\textbf{Lecturer:} This attempt at a confidence interval for the gauge intraclass correlation is wrong. Take me through it.

\textbf{Student:} A flatness tool measures $p=8$ Si wafers $n=5$ times each. Reading $j$ on wafer $i$ is $y_{ij}=\mu+P_i+E_{ij}$, with fixed $\mu$ and mutually independent, zero-mean normal terms of variances $\sigma_P^2$ (wafers) and $\sigma_E^2>0$ (repeats). I want $\rho=\sigma_P^2/(\sigma_P^2+\sigma_E^2)$. With wafer means $\bar y_i$ and grand mean $\bar y$, the mean squares are
\begin{equation}
\mathrm{MSP}=\frac{n}{\nu_1}\sum_i(\bar y_i-\bar y)^2,\qquad
\mathrm{MSE}=\frac{1}{\nu_2}\sum_{i,j}(y_{ij}-\bar y_i)^2,
\end{equation}
where $\nu_1=p-1$ and $\nu_2=p(n-1)$. By Cochran's theorem, $\nu_1\mathrm{MSP}/(\sigma_E^2+n\sigma_P^2)$ and $\nu_2\mathrm{MSE}/\sigma_E^2$ are independent chi-square variables with $\nu_1$ and $\nu_2$ degrees of freedom. Hence, for $F_0=\mathrm{MSP}/\mathrm{MSE}$,
\begin{equation}
\frac{F_0}{\theta}\sim F(\nu_1,\nu_2),\qquad \theta=1+\frac{n\sigma_P^2}{\sigma_E^2}.
\end{equation}
Then $\rho=g(\theta)$, where for $t>0$
\begin{equation}
g(t)=\frac{t-1}{t+n-1},\qquad g'(t)=\frac{n}{(t+n-1)^2}>0.
\end{equation}
Let $F_-$ and $F_+$ be the quantiles of $F(\nu_1,\nu_2)$ at cumulative probabilities $\alpha/2$ and $1-\alpha/2$, so that
\begin{equation}\label{eq:pivot}
\Pr\left(F_-\le F_0/\theta\le F_+\right)=1-\alpha.
\end{equation}
Pairing the lower quantile with the lower limit, I wrote
\begin{equation}\label{eq:wrong}
F_0/F_-\le\theta\le F_0/F_+\qquad\text{(wrong)}
\end{equation}
and applied $g$. The made-up data $\mathrm{MSP}=4000\,\mathrm{nm}^2$ and $\mathrm{MSE}=100\,\mathrm{nm}^2$ give $F_0=40$. For $\alpha=0.05$, the quantiles are $F_-=0.230$ and $F_+=2.71$. My wrong answer is a lower limit of 0.972 and an upper limit of 0.733.

\textbf{Lecturer:} There is the symptom: your lower limit exceeds your upper limit, and also the point estimate $g(F_0)=0.886$.

\textbf{Student:} Couldn't that be bad luck with so few wafers?

\textbf{Lecturer:} No. For any $F_0>0$ we have $F_0/F_->F_0/F_+$, and $g$ preserves order, so your interval is empty. The faulty line is (\ref{eq:wrong}). Taking reciprocals of positive quantities reverses inequalities, so the event in (\ref{eq:pivot}) is
\begin{equation}
F_0/F_+\le\theta\le F_0/F_-.
\end{equation}
Applying $g$ gives $\rho_L\le\rho\le\rho_U$, with
\begin{equation}
\rho_L=\frac{F_0/F_+-1}{F_0/F_++n-1},\qquad
\rho_U=\frac{F_0/F_--1}{F_0/F_-+n-1}.
\end{equation}
Each step is an equivalence, so the coverage is exactly $1-\alpha$ in this balanced normal model with $p,n\ge2$. Your data give the 95\% interval $0.733\le\rho\le0.972$.

\textbf{Student:} Those are my two numbers. Why not just sort them?

\textbf{Lecturer:} Sorting repairs the pair, but a lower bound computed alone has no partner to expose the swap. Your bound $g(F_0/F_-)$ lies at or below the true $\rho$ precisely when $F_0/\theta\le F_-$. That has probability 2.5\%, against 97.5\% for $\rho_L$. Your bound is too high by
\begin{equation}
\rho_U-\rho_L=\frac{nF_0(F_+-F_-)}{[F_0+(n-1)F_-][F_0+(n-1)F_+]}=0.239,
\end{equation}
and your upper limit is too low by the same amount.

\textbf{Student:} Would that change a decision?

\textbf{Lecturer:} Suppose acceptance requires a lower limit above 0.80. Your 0.972 accepts the tool, whereas the correct 0.733 does not. The mended interval contains 0.80, so at this confidence the study establishes neither that $\rho$ exceeds the requirement nor that it falls short.

The plot below shows $\rho_L$, $\rho_U$ and the point estimate against $F_0$, with $p=8$, $n=5$ and $\alpha=0.05$ held fixed. Your supposed lower limit is really the top curve, $\rho_U$, which crosses the requirement of 0.80 already at $F_0=4.83$, whereas $\rho_L$ crosses it only at $F_0=57.0$. Anywhere between these values, including your $F_0=40$, the swap accepts a tool that the correct limit does not.

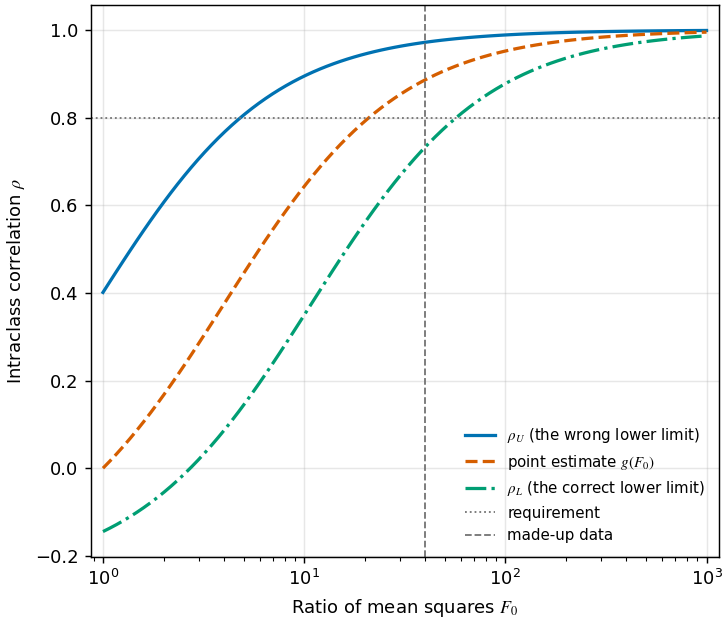

